# Reading a plane wave's form factor from a strained cell

In a plane-wave pseudopotential calculation, strain carries the atoms and the waves along with the cell, while each nonlocal projector keeps its shape. The sketches show this to scale for one wave whose wavevector $\mathbf K$ lies in the page. The strains are far larger than those behind a stress or an elastic constant. The aim is to estimate $qr_c$, where $q=|\mathbf K|$ and $r_c$ is the projector radius. This number tells how strongly the wave oscillates inside the projector.

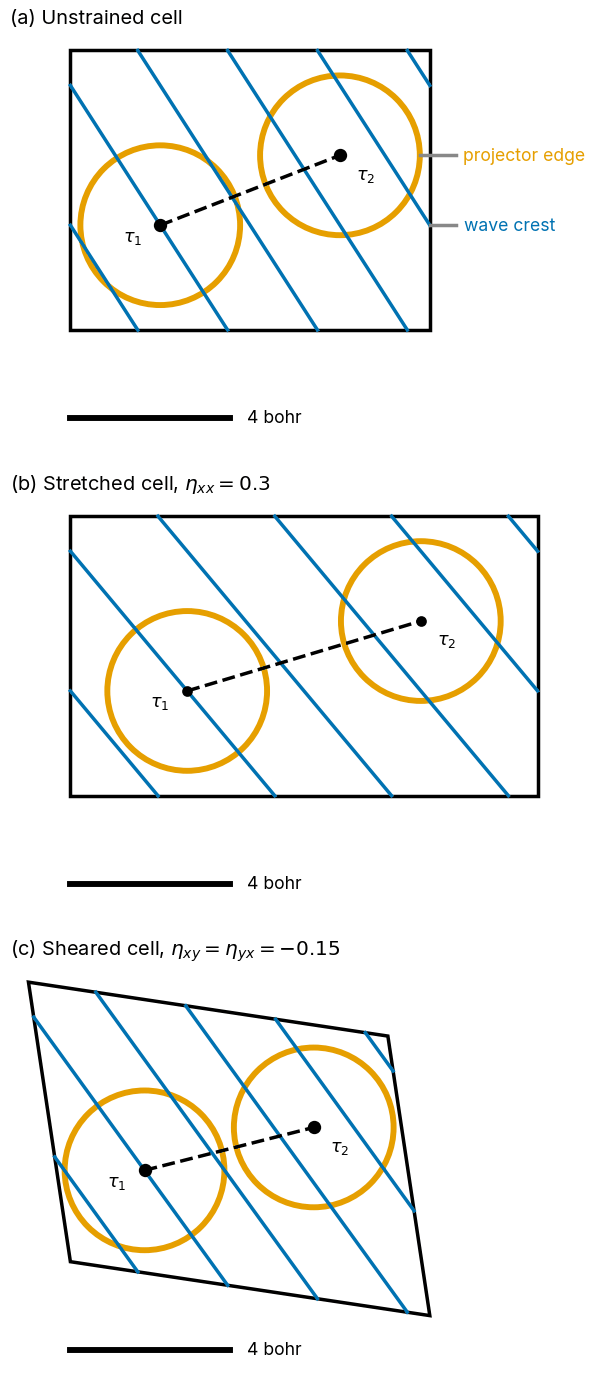

1. **The orange circles are the ruler.** Their diameter matches the 4 bohr bar in every panel, so $r_c=2$ bohr throughout. The projectors are rigid by construction: they move with the atoms but do not stretch.

2. **The dashed line keeps its crest count.** Start at $\tau_1$, which sits on a blue crest, and count the crests crossed on the way to $\tau_2$. The count is the same in all three panels, and $\tau_2$ always lies midway between two crests. Atoms and wave are both fixed in reduced coordinates, so $\mathbf K\cdot\boldsymbol\tau$ cannot change. The two atoms therefore see the wave with opposite sign at any strain. If they are identical, their contributions to the coupling between this wave and the uniform wave $\mathbf K=0$ cancel, and strain does not undo that.

3. **The ring around $\tau_1$ measures the wavelength.** One crest passes through its centre. In (a), the neighbouring crests pass just inside the ring, so the wavelength $\lambda$ is slightly shorter than $r_c$, and $qr_c=2\pi r_c/\lambda$ is slightly above $2\pi$. Make the same test in (b) and (c): the neighbours tell you on which side of $2\pi$ each panel falls.

4. **Shear acts through direction.** The cell area in (c) is only about 2% smaller than in (a), yet the crests are clearly closer together. Their normal points to the upper right, close to the diagonal that this shear compresses. Reversing the sign of the shear would spread them apart.

5. **Two edge spacings give the number.** In (b), neighbouring crests meet the top edge about 2.9 bohr apart and the left edge about 3.5 bohr apart. Hence
$$qr_c\approx 2\pi\times2\,\sqrt{\frac1{2.9^2}+\frac1{3.5^2}}\approx5.6 .$$
Only the first spacing differs from (a), which is why a 30% stretch lengthens the wave by less than 30%.

6. **The estimate locates a node.** An $s$ projector sees only the spherical part of the wave about its atom, $j_0(qr)=\sin(qr)/(qr)$, which first changes sign at $r=\lambda/2=\pi r_c/(qr_c)$. In (b) that is about 1.1 bohr from the atom. For (c), measure $\lambda$ at right angles to the crests, using the circle as ruler, and find how far inward the node has moved.